# The noiseless reference and the best bitline capacitance

A one-transistor DRAM cell of capacitance $C_s$ is read onto a bitline of capacitance $C_b$. With a bitline variance $kT/C_b$ and a noiseless reference at half the supply voltage $V_{DD}$, the read power ratio is

$$\rho_0=\frac{V_{DD}^2C_s^2C_b}{4kT\,(C_s+C_b)^2}.\tag{1}$$

At fixed $C_s$ it is largest at $C_b=C_s$, where it equals

$$\hat\rho_0=\frac{C_sV_{DD}^2}{16kT}.\tag{2}$$

Here $k$ is Boltzmann's constant and $T$ the temperature. The subscript 0 marks the noiseless reference, and a hat marks a value at the maximum.

## Beside the statement

**1. "Is read": the circuit and the sequence.** The capacitors are linear, each has its second electrode at a fixed potential, and none couples one signal node to another. Every transistor is a switch. When closed it is an ohmic resistor at temperature $T$, when open it passes no charge, and it opens abruptly without injecting any. Fluctuations are classical.

A write connects the cell to a noiseless source at $0$ or $V_{DD}$ and then isolates it. A precharge does the same for the bitline with a source at $V_{DD}/2$. The access transistor then joins cell and bitline. Each connection lasts until the connected nodes are in thermal equilibrium. Finally a comparator takes the difference $D=V_b-V_r$ between the bitline voltage and the reference voltage at one instant. It draws no charge and has no noise or offset of its own.

**2. "Power ratio": the convention.** For a given stored bit the ratio is $\rho=\langle D\rangle^2/\operatorname{Var}D$, and its value in decibels is $10\log_{10}\rho$. The signal is thus measured from the reference to one read level. Measuring it between the two read levels would multiply every ratio by 4 and move no maximum.

Charge conservation gives the mean bitline voltage after sharing as $(C_sV_{\mathrm{cell}}+C_bV_{DD}/2)/(C_s+C_b)$, with $V_{\mathrm{cell}}=0$ or $V_{DD}$. For a reference of mean $V_{DD}/2$,

$$\langle D\rangle=\pm\frac{V_{DD}}{2(1+x)},\qquad x=\frac{C_b}{C_s}.\tag{3}$$

Both bits give the same square, so one ratio describes them both.

**3. "Variance $kT/C_b$": why the cell capacitance is absent.** A capacitor $C$ tied through a resistor to a source $V_0$ has the energy $\tfrac12C(V-V_0)^2$, counting the work of the source and dropping a constant. Its Boltzmann distribution is a Gaussian of voltage variance $kT/C$ and charge variance $kTC$. Opening the switch leaves the charge with this distribution. The write and the precharge are independent, so the total charge $Q$ on cell and bitline has the variance $kT(C_s+C_b)$.

The closed access transistor conserves $Q$ but lets its division fluctuate. Write the bitline charge as $QC_b/(C_s+C_b)+q$ and the cell charge as $QC_s/(C_s+C_b)-q$. The energy of the pair is then

$$\frac{Q^2}{2(C_s+C_b)}+\frac{q^2}{2C_{\mathrm{ser}}},\qquad C_{\mathrm{ser}}=\frac{C_sC_b}{C_s+C_b}.$$

There is no cross term, so $q$ is independent of $Q$ and has the variance $kTC_{\mathrm{ser}}$. Since $V_b=Q/(C_s+C_b)+q/C_b$,

$$\operatorname{Var}V_b=\frac{kT}{C_s+C_b}+\frac{kTC_s}{C_b(C_s+C_b)}=\frac{kT}{C_b}.\tag{4}$$

The variance $kT/C_b$ therefore already contains the noise of the write, of the precharge and of the access transistor. No separate cell term is to be added to it.

**4. "Largest at $C_b=C_s$": what is being balanced.** The square of (3) divided by (4) is (1), which can be written

$$\rho_0=\hat\rho_0\,\frac{4x}{(1+x)^2}=\hat\rho_0\left[1-\left(\frac{1-x}{1+x}\right)^2\right].\tag{5}$$

The last form shows both the position and the height of the maximum. To see what fixes the position, let $\operatorname{Var}D$ be any positive, differentiable function of $x$. Then (3) gives

$$\frac{d\ln\rho}{d\ln x}=\nu-\frac{2x}{1+x},\qquad \nu=-\frac{d\ln\operatorname{Var}D}{d\ln x}.\tag{6}$$

A larger bitline removes noise power at the logarithmic rate $\nu$ and signal power at the rate $2x/(1+x)$. The two rates are equal where $x=\nu/(2-\nu)$. A stationary point at $C_b=C_s$ thus requires $\nu=1$ there, which a variance proportional to $1/C_b$ supplies.

## Beside the word "noiseless"

**5. The step at which the assumption enters.** The comparator acts on a difference, whose variance is

$$\operatorname{Var}D=\operatorname{Var}V_b+\operatorname{Var}V_r-2\operatorname{Cov}(V_b,V_r).\tag{7}$$

Equation (1) puts $\operatorname{Var}V_b$ in the place of $\operatorname{Var}D$. The assumption of a noiseless reference is used at this step, to strike out the last two terms of (7). It is not used in (3), which needs the mean of $V_r$, nor in (4), which does not involve the reference. Dropping it therefore leaves the signal and the bitline variance as they are. It changes the size of the denominator, which sets the height of the maximum, and it can change $\nu$, which sets the position.

**6. What takes its place.** Let the reference be a node of capacitance $C_r$, precharged through its own switch from the same noiseless source as the bitline and then isolated. By comment 3 its mean is $V_{DD}/2$ and its variance is $kT/C_r$.

A switch of lower resistance $r$ does not reduce this variance, and neither does leaving the switch closed. By Nyquist's theorem the resistor has the one-sided voltage noise density $4kTr$, and the node filters it with the time constant $rC_r$:

$$\operatorname{Var}V_r=\int_0^\infty\frac{4kTr\,df}{1+(2\pi frC_r)^2}=\frac{kT}{C_r}.$$

The density falls in proportion to $r$ while the bandwidth rises as $1/r$. In this model the noiseless reference is the limit $C_r\to\infty$, and it is not reached by letting $r\to0$.

**7. Why the common source cancels none of this noise.** During precharge the energy of the two nodes is $\tfrac12C_b\,\delta V_b^2+\tfrac12C_r\,\delta V_r^2$, where $\delta V$ is the departure from $V_{DD}/2$. The Boltzmann distribution factorises, so the two voltages are independent. An equalising switch between the nodes is one more resistor and adds no term to the energy, so it leaves them independent. The later sharing of charge with the cell does not involve the reference. Hence the covariance in (7) is zero, and

$$\operatorname{Var}D=\frac{kT}{C_b}+\frac{kT}{C_r}=\frac{kT}{C_b}\,(1+\varepsilon x),\qquad \varepsilon=\frac{C_s}{C_r}.\tag{8}$$

The parameter $\varepsilon$ is the variance of the reference divided by the variance of a bitline at the old optimum. It contains neither $T$ nor $V_{DD}$.

## Beside the corrected maximum

**8. The new position and height.** Hold $C_s$ and $C_r$ fixed and vary $C_b$. Equations (3) and (8) give

$$\rho=\hat\rho_0\,\frac{4x}{(1+x)^2(1+\varepsilon x)}.\tag{9}$$

Now $\nu=1/(1+\varepsilon x)$, which is the bitline's share of the total variance. It is less than 1, because enlarging the bitline leaves the reference variance $kT/C_r$ unchanged. Inserting it in (6),

$$\frac{d\ln\rho}{d\ln x}=\frac{1-x-2\varepsilon x^2}{(1+x)(1+\varepsilon x)}.\tag{10}$$

For $\varepsilon>0$ the numerator decreases steadily with positive $x$. It equals $1$ at $x=0$ and $-2\varepsilon$ at $x=1$. There is consequently a single maximum, and it lies at a bitline capacitance below $C_s$:

$$\hat x=1-2\varepsilon\hat x^2,\qquad \hat x=\frac{2}{1+\sqrt{1+8\varepsilon}}.\tag{11}$$

The first of these relations can be rearranged to $1+\varepsilon\hat x=(1+\hat x)/(2\hat x)$. This removes $\varepsilon$ from (9) and gives the height

$$\hat\rho=\hat\rho_0\,\frac{8\hat x^2}{(1+\hat x)^3}.\tag{12}$$

At $\varepsilon=0$ these formulas return $\hat x=1$ and the height (2).

**9. The first correction.** Iterating the first relation of (11) from $\hat x=1$ gives $\hat x=1-2\varepsilon+8\varepsilon^2+O(\varepsilon^3)$. With $u=x-1$, the fraction in (12) is

$$\frac{(1+u)^2}{(1+u/2)^3}=1+\frac u2-\frac{u^2}{2}+O(u^3).$$

Substituting $u=-2\varepsilon+8\varepsilon^2$ yields $\hat\rho/\hat\rho_0=1-\varepsilon+2\varepsilon^2+O(\varepsilon^3)$. To first order in $C_s/C_r$, therefore,

$$\boxed{\hat C_b\simeq C_s\left(1-\frac{2C_s}{C_r}\right),\qquad \hat\rho\simeq\frac{C_sV_{DD}^2}{16kT}\left(1-\frac{C_s}{C_r}\right).}\tag{13}$$

At this order the relative shift of the best bitline capacitance is twice the relative loss of the peak ratio.

**10. Why the shift recovers nothing at first order.** A bitline left at $C_b=C_s$ has, by (9), the ratio $\hat\rho_0/(1+\varepsilon)$. Its first-order loss is $\varepsilon$, the same as in (13). The reason appears when the logarithm of (9) is expanded, with $u$ and $\varepsilon$ counted as small quantities of the same order. Through second order,

$$\ln\frac{\rho}{\hat\rho_0}\simeq-\ln(1+\varepsilon)-\frac{u^2}{4}-\varepsilon u.$$

The first term lowers the whole curve, the second is the parabola of the old maximum, and the third tilts that parabola. The last two together are largest at $u=-2\varepsilon$, where their sum is $\varepsilon^2$. Moving the bitline to its new optimum thus gains a fraction of second order, although the move itself is of first order.

**11. What the first correction leaves out.** Both remainders can be bounded for every $\varepsilon>0$. Using $1-\hat x=2\varepsilon\hat x^2$ twice,

$$\hat x-(1-2\varepsilon)=2\varepsilon(1-\hat x^2)=4\varepsilon^2\hat x^2(1+\hat x).\tag{14}$$

Since $0<\hat x<1$, this lies between $0$ and $8\varepsilon^2$. For the height, put $\varepsilon=(1-\hat x)/(2\hat x^2)$ and bring the difference to a common denominator:

$$\frac{\hat\rho}{\hat\rho_0}-(1-\varepsilon)=2\varepsilon^2g,\qquad g=\frac{\hat x^2(1+4\hat x+5\hat x^2-2\hat x^3)}{(1+\hat x)^3}.\tag{15}$$

The factor $g$ is positive on $0<\hat x<1$, and so is

$$1-g=\frac{(1-\hat x)(1+4\hat x+6\hat x^2+3\hat x^3-2\hat x^4)}{(1+\hat x)^3}.$$

The remainder (15) therefore lies between $0$ and $2\varepsilon^2$. Equation (13) overstates both the shift and the loss, by less than $8\varepsilon^2C_s$ and $2\varepsilon^2\hat\rho_0$ respectively.

## Beside the numbers

**12. The cell with a noiseless reference.** Take a model 3D DRAM cell with $C_s=$ 2 fF and $V_{DD}=$ 0.8 V, at an assumed temperature of 300 K. Its geometry enters through the capacitances, and all numbers below belong to this model. At $C_b=C_s$ the signal (3) is 200 mV and the standard deviation of the bitline voltage is 1.44 mV. The peak ratio (2) is 1.93 × 10⁴, or 42.86 dB.

**13. The size of the correction.** Assume a reference capacitance $C_r=$ 40 fF. The reference then has a standard deviation of 0.322 mV, and $\varepsilon=$ 0.050.

The first correction (13) lowers the best bitline capacitance by 10.0 %, to 1.80 fF. It lowers the peak ratio by 5.00 %, to 1.835 × 10⁴. The closed forms (11) and (12) give 1.83 fF and 1.843 × 10⁴, a loss of 4.56 % or 0.20 dB. At that optimum the signal is 209 mV and the standard deviation of $D$ is 1.54 mV. Both exceed their values in comment 12, and the noise has grown by the larger factor.

The first-order capacitance is too low by 0.032 fF, within the bound of 0.040 fF from (14). The first-order peak is too low by 0.44 % of $\hat\rho_0$, within the bound of 0.50 % from (15). Moving the bitline from $C_s$ to the new optimum raises the ratio by 0.21 %, to be compared with the leading estimate $\varepsilon^2=$ 0.25 % of comment 10.

The read power ratio (9), in units of $\hat\rho_0$, is plotted against $C_b$ at $C_s=$ 2 fF, for a noiseless reference and for assumed reference capacitances of 40, 20 and 10 fF. As $C_r$ decreases, the maximum drops and moves further below $C_s$. Each curve is flat near its top, so a bitline left at $C_b=C_s$ gives up little beyond the loss in the peak itself.

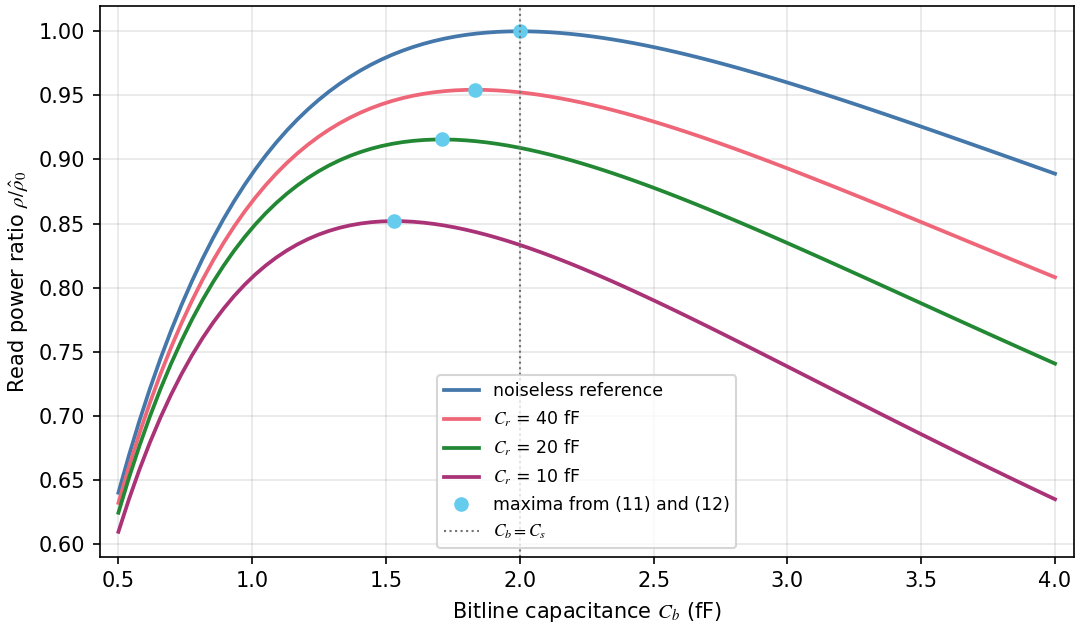

The table repeats the calculation for several assumed reference capacitances. Its entries depend on $C_s$ and $C_r$ and are unchanged by a change of supply voltage or temperature.

| $C_r$ (fF) | $\varepsilon$ | $\hat C_b$ from (13) (fF) | $\hat C_b$ from (11) (fF) | Peak loss from (13) (%) | Peak loss from (12) (%) |
|---|---|---|---|---|---|
| 200 | 0.01 | 1.960 | 1.962 | 1.00 | 0.98 |
| 40 | 0.05 | 1.800 | 1.832 | 5.00 | 4.56 |
| 20 | 0.10 | 1.600 | 1.708 | 10.00 | 8.44 |
| 10 | 0.20 | 1.200 | 1.531 | 20.00 | 14.81 |

**14. Away from the maximum the small parameter is a different one.** At any given bitline capacitance, (5) and (9) give the fractional loss

$$1-\frac{\rho}{\rho_0}=\frac{C_b}{C_b+C_r}.\tag{16}$$

The expansion parameter is $C_b/C_r$, and it reduces to $\varepsilon$ because $C_b$ is near $C_s$ at the maximum. For an assumed bitline of 20 fF and the reference of comment 13, the ratio falls from 6380 to 4260. This is a loss of 33.3 %, against 4.76 % at $C_b=C_s$.

By (16), equation (1) overstates the ratio by no more than a fraction $\delta$ of its own value when $C_r\ge C_b(1-\delta)/\delta$. For $\delta=$ 1 % this requires 198 fF at $C_b=C_s$ and 1.98 pF for the larger bitline.

## Beside the choice of reference

**15. A reference that grows with the bitline.** The shift in (13) was derived at fixed $C_r$. Suppose instead that $C_r=mC_b$ with $m$ fixed, so that $m=1$ describes a second, identical bitline on which no cell is opened. Then $\operatorname{Var}D=(1+1/m)\,kT/C_b$, which restores $\nu=1$, and

$$\rho=\frac{m}{m+1}\,\rho_0.\tag{17}$$

The maximum stays at $C_b=C_s$. For identical lines its height is $C_sV_{DD}^2/(32kT)$, which for the model cell is 9660, or 3.01 dB below (2). No small parameter remains in this case, since the reference contributes as much variance as the bitline.

The circuit with $C_b=C_r=C_s$ belongs both to this family and to the family with fixed $C_r$ and $\varepsilon=1$. It is the maximum of the first but not of the second, where (11) and (12) give $\hat x=1/2$ and $\hat\rho=\tfrac{16}{27}\hat\rho_0$. The two results follow from different derivatives. Shrinking both lines together raises both variances, so $\nu=1$ and the slope (6) vanishes. Shrinking the bitline alone raises one of two equal variances, so $\nu=1/2$ and the slope is $-1/2$. A statement of the best bitline capacitance must therefore say what is held fixed on the reference side.

**16. Noise in the half-supply source itself.** The covariance in (7) comes into play when the source fluctuates. Let its level be $V_{DD}/2+w$, where $w$ has zero mean and variance $\sigma_w^2$ and is independent of the thermal noise and of the stored bit. Let $w$ stay constant during one precharge, so that both nodes receive the same value, and let $C_r$ be fixed again.

The reference keeps all of $w$, while charge sharing leaves the fraction $x/(1+x)$ of it on the bitline. The three terms of (7) together gain

$$\sigma_w^2\left[\frac{x^2}{(1+x)^2}+1-\frac{2x}{1+x}\right]=\frac{\sigma_w^2}{(1+x)^2}.$$

This has the same dependence on $x$ as the square of the signal (3). The ratio $\rho_w$ that includes the source noise therefore obeys

$$\frac1{\rho_w}=\frac1\rho+\frac{4\sigma_w^2}{V_{DD}^2},\tag{18}$$

with $\rho$ from (9). The added term does not contain $C_b$, so the maximum stays at the position (11). To first order its height is $\hat\rho_0(1-\varepsilon-\eta)$, where $\eta=\sigma_w^2C_s/(4kT)$.

For an assumed $\sigma_w=$ 0.5 mV and the reference of comment 13, $\eta=$ 0.0302. The total peak loss is then 8.02 % to first order and 7.24 % from (18), and the best bitline capacitance remains 1.83 fF. Under the premises of comments 1 and 6, the thermal noise held on a fixed reference capacitance lowers the maximum and moves it below $C_s$, while the source noise shared by both nodes lowers it further without moving it.